\section*{Smoothing of a lamp pattern by lateral conduction in the wafer}

\subsection*{The model and its dimensionless groups}

\textbf{Student.} Take a silicon wafer 675~$\mu$m thick, held at 950~$^\circ$C by lamps while silicon grows on it from SiHCl$_3$. If the lamp power varies across the wafer, why should conduction not level the temperature?

\textbf{Lecturer.} Conduction competes with radiation, so we need a heat balance that contains both. Let the wafer be laterally unbounded and in a steady state, with thickness $d$ and constant conductivity $K$. Its faces are opaque and grey, with constant emissivities whose sum is $\varepsilon=e_{\rm top}+e_{\rm bottom}$. It radiates to black surroundings at zero temperature and exchanges no heat with the gas or the reaction. Its temperature $T$ is uniform through the thickness. With $q$ the absorbed power per unit wafer area and $\sigma$ the Stefan--Boltzmann constant,
\begin{equation}\label{balance}
Kd\,\frac{d^2T}{dx^2}+q-\varepsilon\sigma T^4=0,\qquad q=q_0(1+a\cos px).
\end{equation}
The ripple has wavelength $\lambda=2\pi/p$ and relative amplitude $a=\Delta q/q_0$. Every amplitude is half the peak-to-valley difference. The reference temperature $T_0$ and the radiative coefficient $h$ are defined by
\begin{equation}
q_0=\varepsilon\sigma T_0^4,\qquad h=4\varepsilon\sigma T_0^3=\frac{4q_0}{T_0}.
\end{equation}

\textbf{Student.} The wafer has one geometric length, its thickness. On dimensional grounds the smoothing should set in at $pd\approx1$.

\textbf{Lecturer.} The five quantities $q_0$, $\varepsilon\sigma$, $K$, $d$ and $p$ are built from three dimensions: power, length and temperature. By Buckingham's theorem they form two groups, which I choose as $\eta=pd$ and the Biot number $\mathrm{Bi}=hd/K$. In equation~\eqref{balance}, $K$ and $d$ enter through their product, which selects the combination
\begin{equation}\label{length}
u^2=\frac{\eta^2}{\mathrm{Bi}}=p^2l^2,\qquad
l^2=\frac{Kd}{4(e_{\rm top}+e_{\rm bottom})\sigma T_0^3}.
\end{equation}
The smoothing length is $l=d/\sqrt{\mathrm{Bi}}$, the geometric mean of $d$ and $K/h$. It exceeds the thickness whenever $\mathrm{Bi}<1$.

\subsection*{Long and short ripples}

\textbf{Student.} Dimensions do not tell me how the ripple depends on $u$.

\textbf{Lecturer.} Put $\theta=T/T_0$ and divide the balance by $q_0$:
\begin{equation}\label{scaled}
4l^2\frac{d^2\theta}{dx^2}=\theta^4-1-a\cos px .
\end{equation}
Insert $\theta=1+\delta\cos px$, where $\delta=\Delta T/T_0$, and keep the first order in $a$. This gives $-4u^2\delta=4\delta-a$, so
\begin{equation}\label{main}
\frac{\Delta T}{T_0}=\frac14\,\frac{\Delta q}{q_0}\,H,\qquad H=\frac{1}{1+p^2l^2}.
\end{equation}
The factor $1/4$ comes from the fourth power in the radiation law, and $H$ is the fraction of the ripple that survives conduction. The geometric series gives its two regimes:
\begin{equation}
H=1-u^2+O(u^4)\quad(u\ll1),\qquad
H=\frac1{u^2}-\frac1{u^4}+O(u^{-6})\quad(u\gg1).
\end{equation}
In the first, each point radiates what it absorbs, to leading order. In the second, $\Delta T\simeq\Delta q/(Kdp^2)$, so a given absorbed ripple produces a temperature ripple independent of the emissivities, and doubling $d$ halves it.

The leading terms cross at $u=1$, where $H=1/2$ and the wavelength is
\begin{equation}
\lambda_c=2\pi l .
\end{equation}
For $\lambda\ge3\lambda_c$, $H$ is at least nine tenths of its long-wave limit. For $\lambda\le\lambda_c/3$ it is at least nine tenths of $1/u^2$.

\subsection*{From temperature to growth rate}

\textbf{Student.} Then the relative temperature ripple is at most a quarter of the lamp ripple. That should make the layer more uniform than the lamps.

\textbf{Lecturer.} That depends on the chemistry. Model the deposition as an irreversible first-order surface reaction with rate constant $k_s\propto\exp(-E_s/k_BT)$, where $E_s$ is the activation energy and $k_B$ is Boltzmann's constant. Let the reactant arrive from a stream of uniform concentration $c_\infty$ through a mass-transfer coefficient $k_m$ independent of position and temperature, without lateral diffusion. The surface concentration $c_s$ obeys $k_m(c_\infty-c_s)=k_sc_s$, so the growth rate is
\begin{equation}
G\propto\frac{k_sc_\infty}{1+\mathrm{Da}},\qquad \mathrm{Da}=\frac{k_s}{k_m}.
\end{equation}
Define $\gamma=E_s/(k_BT_0)$ and $G_0=G(T_0)$. Logarithmic differentiation at $T_0$ gives
\begin{equation}
\frac{\Delta G}{G_0}=\frac{\gamma}{1+\mathrm{Da}}\,\frac{\Delta T}{T_0}.
\end{equation}
The prefactor is $\gamma(1-\mathrm{Da}+\dots)$ for a small Damk\"ohler number and $(\gamma/\mathrm{Da})(1-1/\mathrm{Da}+\dots)$ for a large one, with the crossover at $\mathrm{Da}=1$. In the kinetic regime, $\mathrm{Da}\to0$,
\begin{equation}\label{growth}
\frac{\Delta G}{G_0}=\frac{E_s}{k_BT_0}\,\frac14\,\frac{\Delta q/q_0}{1+p^2l^2}.
\end{equation}
The layer is more uniform than the lamps if $u^2>\gamma/4-1$. When $\gamma>4$, sufficiently long ripples are amplified.

\subsection*{Numbers}

\textbf{Student.} The compiled conductivity of silicon is 130~W/(m\,K) (Ioffe Institute). Can we put that in?

\textbf{Lecturer.} That entry states no temperature, so it does not fix $K$ at $T_0=$ 1223.15~K. I take a model wafer with an assumed $K=$ 25~W/(m\,K) and assumed emissivities $e_{\rm top}=$ 0.7 and $e_{\rm bottom}=$ 0.7. For the growth from SiHCl$_3$ I assume $E_s=$ 2~eV. The results are the model's, and a second calculation with the compiled conductivity will show their sensitivity to $K$.

The mean absorbed power is 17.8~W/cm$^2$ and $h=$ 581~W/(m$^2$\,K). Hence $\mathrm{Bi}=$ 0.0157, $l=$ 5.39~mm and $\lambda_c=$ 33.9~mm. The Arrhenius number is $\gamma=$ 19.0, so in the kinetic regime one kelvin changes the growth rate by 1.55\,\%. For a lamp ripple of 1\,\%, equations~\eqref{main} and~\eqref{growth} give the following amplitudes; the last column uses the compiled conductivity.

\begin{center}
\begin{tabular}{rrrrrr}
\hline
$\lambda$ (mm) & $u$ & $H$ & $\Delta T$ (K) & $\Delta G/G_0$ (\%) & same, compiled $K$ (\%)\\
\hline
200 & 0.169 & 0.972 & 2.97 & 4.61 & 4.13\\
50 & 0.677 & 0.686 & 2.10 & 3.25 & 1.40\\
20 & 1.69 & 0.259 & 0.791 & 1.23 & 0.298\\
10 & 3.39 & 0.0802 & 0.245 & 0.381 & 0.0783\\
\hline
\end{tabular}
\end{center}

With the assumed conductivity, the growth ripple exceeds the lamp ripple at all wavelengths above 17.5~mm, and the amplification tends to $\gamma/4=$ 4.74 for long ripples.

The growth ripple rises as $\lambda^2$ at short wavelengths, passes the lamp ripple and levels off at 4.74\,\%, with the curve for the compiled conductivity shifted to longer wavelengths. The plot shows equation~\eqref{growth} for both conductivities at a lamp ripple of 1\,\%, with $T_0$, $d$, the emissivities and $E_s$ as in the table. For the assumed $K$ it also shows the two leading terms, which meet at $\lambda_c=$ 33.9~mm, where the full result is half their value.

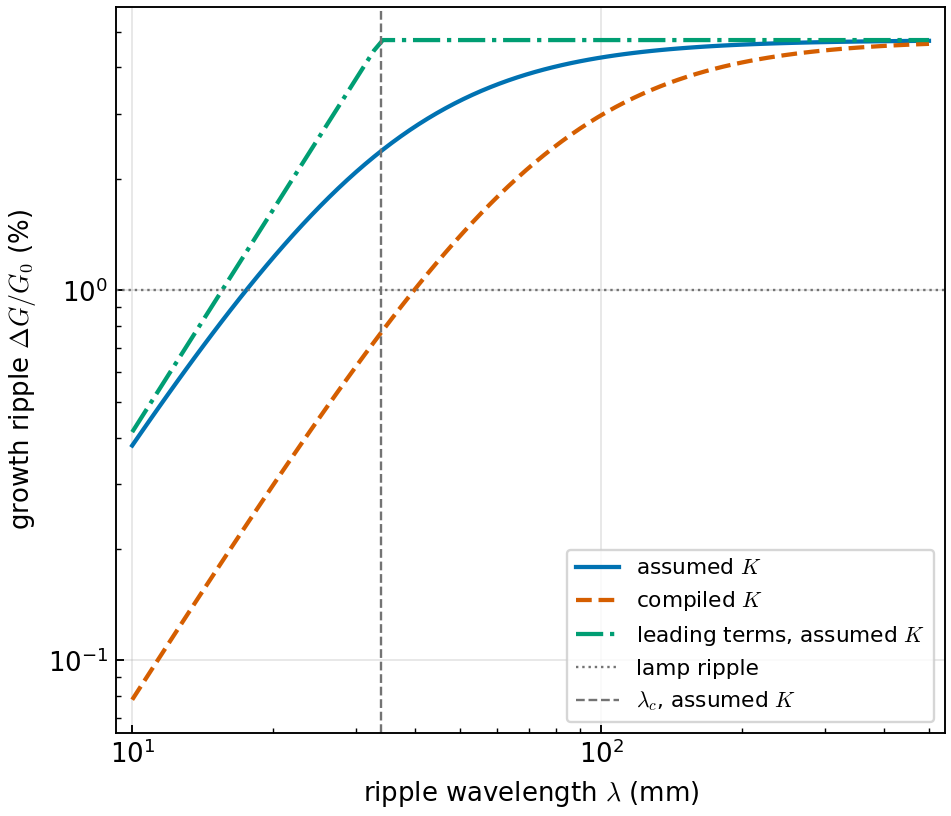

\textbf{Student.} Your two conductivities differ by a factor of 5.2. Does any conclusion survive that?

\textbf{Lecturer.} The long-wave limit does, because it contains no $K$. The crossover scales as $\sqrt K$: the compiled value gives $l=$ 12.3~mm and $\lambda_c=$ 77.2~mm. The short-wave limit scales as $1/K$ and carries the full factor. From here on I use the assumed conductivity.

\subsection*{Scaling with temperature}

\textbf{Student.} Since $\gamma$ falls with temperature, a hotter wafer should grow a more uniform layer.

\textbf{Lecturer.} The smoothing length falls too, as $T_0^{-3/2}$. Hold $a$, $p$, $K$, $d$, $\varepsilon$ and $E_s$ fixed and raise $T_0$ through $q_0$. With $\gamma\propto T_0^{-1}$ and $u^2\propto T_0^{-3}$, equation~\eqref{growth} gives
\begin{equation}
\frac{d\ln(\Delta G/G_0)}{d\ln T_0}=-1+\frac{3u^2}{1+u^2}=\frac{2u^2-1}{1+u^2}.
\end{equation}
The exponent is $-1+3u^2+\dots$ for long ripples and $2-3/u^2+\dots$ for short ones. It changes sign at $u^2=1/2$, a wavelength of 47.9~mm in our model. Heating reduces the growth ripple above that wavelength and increases it below.

Heating also raises $\mathrm{Da}$. If its value at $T_0$ is $\mathrm{Da}_0$, it reaches unity at
\begin{equation}
T_\times=\frac{T_0}{1+\gamma^{-1}\ln\mathrm{Da}_0},
\end{equation}
provided the denominator is positive. An assumed $\mathrm{Da}_0=$ 0.1 puts this crossover at 1392~K and multiplies the growth ripples in the table by 0.909.

\subsection*{A single stripe}

\textbf{Student.} One overdriven lamp does not make a cosine. Is a narrow hot stripe also suppressed as the square of its width?

\textbf{Lecturer.} It is suppressed as the first power. For a general perturbation $\Delta q(x)$ the linearised balance is $(1-l^2\,d^2/dx^2)(\theta-1)=\Delta q(x)/(4q_0)$. Its Green function decays on both sides of the source and has a jump of $-1/l^2$ in slope there, so
\begin{equation}
\theta(x)-1=\frac1{4q_0}\int_{-\infty}^{\infty}\frac{e^{-|x-x'|/l}}{2l}\,\Delta q(x')\,dx'.
\end{equation}
For an excess $aq_0$ on a stripe of width $W$, the value at the centre is
\begin{equation}
\theta(0)-1=\frac a4\left(1-e^{-W/2l}\right).
\end{equation}
For $W\ll l$ the bracket is $(W/2l)(1-W/4l+\dots)$. For $W\gg l$ it approaches unity exponentially, and it equals one half at $W=2l\ln2=$ 7.47~mm. A stripe 10~mm wide retains the fraction 0.605, whereas a cosine whose half wavelength has that width retains 0.259.

The Green function has unit area. To first order, conduction therefore spreads the extra deposit without changing its total volume.

\subsection*{The amplitude}

\textbf{Student.} You linearised both a fourth power and an exponential. A small $a$ need not make both steps safe.

\textbf{Lecturer.} Carry both to second order, with $\delta=aH/4$. The term $6(\theta-1)^2$ in $\theta^4$ supplies the source $3\delta^2(1+\cos2px)$ in equation~\eqref{scaled}. Its constant part is balanced with $H=1$, and its harmonic with $u$ replaced by $2u$:
\begin{equation}
\theta=1+\delta\cos px-\frac34\delta^2\left[1+\frac{\cos2px}{1+4u^2}\right]+O(a^3).
\end{equation}
The mean temperature falls. The second harmonic, relative to the fundamental, has magnitude $3\delta/[4(1+4u^2)]$, which is at most $3a/16$.

In the kinetic regime $G/G_0=\exp[\gamma(1-1/\theta)]$, whose expansion is $1+\gamma(\theta-1)+(\gamma^2/2-\gamma)(\theta-1)^2+\dots$ Substitution gives
\begin{equation}
\begin{split}
\frac G{G_0}={}&1+\gamma\delta\cos px+\frac{\gamma(\gamma-5)}4\,\delta^2\\
&+\frac{\gamma\delta^2}4\left[\gamma-2-\frac3{1+4u^2}\right]\cos2px+O(a^3).
\end{split}
\end{equation}
For large $\gamma$ the expansion parameter is $\gamma\delta$, so the exponential becomes nonlinear before the radiation law does. The crossover $\gamma\delta=1$ lies at $a=4(1+u^2)/\gamma$, which is 30.7\,\% at a wavelength of 50~mm.

For the tabulated ripple at that wavelength, the second harmonic is 0.045\,\% of the fundamental in temperature and 0.68\,\% in growth rate. Because $\gamma>5$, the mean growth rate rises, by 0.019\,\%, although the mean temperature falls.

\subsection*{The thickness}

\textbf{Student.} You discarded $pd$ by assuming a uniform temperature through the wafer. A ripple absorbed on one face has to cross it before it reaches the other.

\textbf{Lecturer.} Then drop that premise. Take equal emissivities and let each face absorb half of $q_0$, so that the unperturbed wafer is isothermal. Let the whole ripple be absorbed at the face $z=0$, and write $T-T_0=(aT_0/4)f(z)\cos px$. Laplace's equation and the linearised conditions at the faces read
\begin{equation}
f''=p^2f,\qquad -Kf'(0)+\frac h2f(0)=h,\qquad Kf'(d)+\frac h2f(d)=0 .
\end{equation}
With $b=\mathrm{Bi}/2$, their solution is
\begin{equation}\label{slab}
f(z)=\mathrm{Bi}\,\frac{\eta\cosh p(d-z)+b\sinh p(d-z)}{(\eta^2+b^2)\sinh\eta+2b\eta\cosh\eta}.
\end{equation}
The value of $f$ at the growing face replaces $H$. Expand the hyperbolic functions for small $\mathrm{Bi}$ and $\eta$, using $\eta^2=u^2\,\mathrm{Bi}$:
\begin{equation}
\frac{f(0)}H\simeq1+\mathrm{Bi}\,\frac{3+6u^2+4u^4}{12(1+u^2)},\qquad
\frac{f(d)}H\simeq1-\mathrm{Bi}\,\frac{3+6u^2+2u^4}{12(1+u^2)}.
\end{equation}
For $u\ll1$ the corrections are $\pm\mathrm{Bi}/4$. For $u\gg1$ they are $+\eta^2/3$ and $-\eta^2/6$. A thin wafer thus means two conditions, $\mathrm{Bi}\ll1$ and $pd\ll1$, and these are compatible with large $u$.

At a wavelength of 50~mm, equation~\eqref{slab} puts the near face 0.59\,\% above the thin-wafer amplitude and the far face 0.55\,\% below it. At 10~mm the departures are 6.2\,\% and 3.4\,\%.

\textbf{Student.} And when $pd$ is large?

\textbf{Lecturer.} Both hyperbolic functions of $\eta$ tend to $e^\eta/2$. Up to relative terms of order $e^{-2\eta}$,
\begin{equation}
f(0)\simeq\frac{\mathrm{Bi}}{\eta+b},\qquad
f(d)\simeq\frac{2\,\mathrm{Bi}\,\eta\,e^{-\eta}}{(\eta+b)^2}.
\end{equation}
The ripple is confined to a depth $1/p$. For $\eta\gg b$ it falls as $1/p$ on the near face and exponentially on the far one. The asymptotes $\mathrm{Bi}/\eta^2$ and $\mathrm{Bi}/\eta$ meet at $\eta=1$, so your criterion marks a second crossover, at $\lambda=2\pi d=$ 4.24~mm. The inverse-square law occupies the window $1\ll u\ll\mathrm{Bi}^{-1/2}$, whose upper end is 7.98 for the model wafer.

\subsection*{Warm walls and gas cooling}

\textbf{Student.} Surroundings at zero temperature and a gas that carries no heat are two more premises. An extra cooling path should damp the ripple further.

\textbf{Lecturer.} It also demands more lamp power, and the absorbed ripple $aq_0$ grows with that power. Put the black walls and the gas at one temperature $T_w<T_0$, and let $h_g$ be a constant gas heat-transfer coefficient, summed over both faces. The loss per unit area is $\varepsilon\sigma(T^4-T_w^4)+h_g(T-T_w)$.

Keep $h=4\varepsilon\sigma T_0^3$ and define $w=T_w/T_0$ and $g=h_g/h$. Holding the wafer at $T_0$ now takes $q_0=(hT_0/4)[1-w^4+4g(1-w)]$, and the slope of the loss with temperature is $h(1+g)$. Therefore
\begin{equation}\label{warm}
\delta=\frac a4\,\frac{1-w^4+4g(1-w)}{1+g+u^2},
\end{equation}
and the smoothing length shrinks to $l/\sqrt{1+g}$. For small $g$,
\begin{equation}
\frac{\delta}{aH/4}=1-w^4+g(1-w)\left[4-(1+w)(1+w^2)H\right]+O(g^2).
\end{equation}
Warm walls reduce the ripple by the fraction $w^4$. The square bracket is positive, since $w<1$ and $H\le1$, so weak gas cooling increases the ripple at fixed $a$ and $T_0$. For $g\gg1+u^2$,
\begin{equation}
\delta\simeq a(1-w)\left[1-\frac{4(1+u^2)-(1+w)(1+w^2)}{4g}\right].
\end{equation}
The factor $1/4$ has gone from the leading term because the dominant loss is linear in temperature. For long ripples the crossover in the damping lies at $h_g=h$. As $w\to1$ the ripple vanishes in proportion to $1-w$, together with the lamp power.

With an assumed $T_w=$ 600~K and an assumed $h_g=$ 50~W/(m$^2$\,K), we have $w^4=$ 0.0579 and $g=$ 0.086. At a wavelength of 50~mm, equation~\eqref{warm} gives 1.06 times the ripple of equation~\eqref{main}.

\subsection*{Rotation}

\textbf{Student.} If I rotate the wafer, should that not remove whatever conduction leaves?

\textbf{Lecturer.} Return to the thin wafer in cold surroundings and give it a heat capacity $C$ per unit volume. In the frame of the wafer, the linearised balance becomes
\begin{equation}
\left(\tau\frac{\partial}{\partial t}+1-l^2\nabla^2\right)(\theta-1)=\frac{\Delta q}{4q_0},\qquad \tau=\frac{Cd}{h}.
\end{equation}
Use polar coordinates $r,\phi$ about the axis, and let $\Omega$ be the angular speed. A lamp pattern with angular index $m\ge0$ appears as $\Delta q/q_0=aJ_m(pr)\cos m(\phi+\Omega t)$, where $J_m$ is a Bessel function. This is an eigenfunction of $\nabla^2$ with eigenvalue $-p^2$, so $H$ is replaced by
\begin{equation}
H_m=\frac1{\sqrt{(1+u^2)^2+(m\Omega\tau)^2}}=\frac H{\sqrt{1+\chi^2}},\qquad
\chi=\frac{m\Omega\tau}{1+u^2}.
\end{equation}
Slow rotation gives $H(1-\chi^2/2+\dots)$, and fast rotation gives $(m\Omega\tau)^{-1}[1-1/(2\chi^2)+\dots]$. For an assumed $C=$ 2~J/(cm$^3$\,K), the time constant is $\tau=$ 2.32~s. With $m=1$ and $2\pi/p=$ 50~mm, the crossover $\chi=1$ falls at a rotation period of 10.0~s.

For $m\ge1$ the first-order growth ripple averages to zero over a whole turn. Concentric rings have $m=0$, so they obey equation~\eqref{growth} at any rotation speed.

\subsection*{The tolerance on the lamps}

\textbf{Student.} Then how uniform must the lamps be, if the rings in the growth rate are to stay below a relative amplitude $\rho$?

\textbf{Lecturer.} Equation~\eqref{growth} holds to leading order when $\delta$, $\gamma\delta$, $\mathrm{Bi}$, $pd$, $w^4$, $g$ and $\mathrm{Da}$ are all small compared with unity. Solving it for the lamp ripple gives
\begin{equation}
\frac{\Delta q}{q_0}\le\frac{4k_BT_0}{E_s}\,\rho\left[1+\left(\frac{\lambda_c}{\lambda}\right)^2\right].
\end{equation}
For $\rho=$ 1\,\%, the model allows 0.815\,\% at a wavelength of 20~mm and 0.307\,\% at 50~mm. For $\lambda\gg\lambda_c$ the allowance falls to 0.211\,\%, a limit independent of the conductivity, the thickness and the emissivities of the wafer.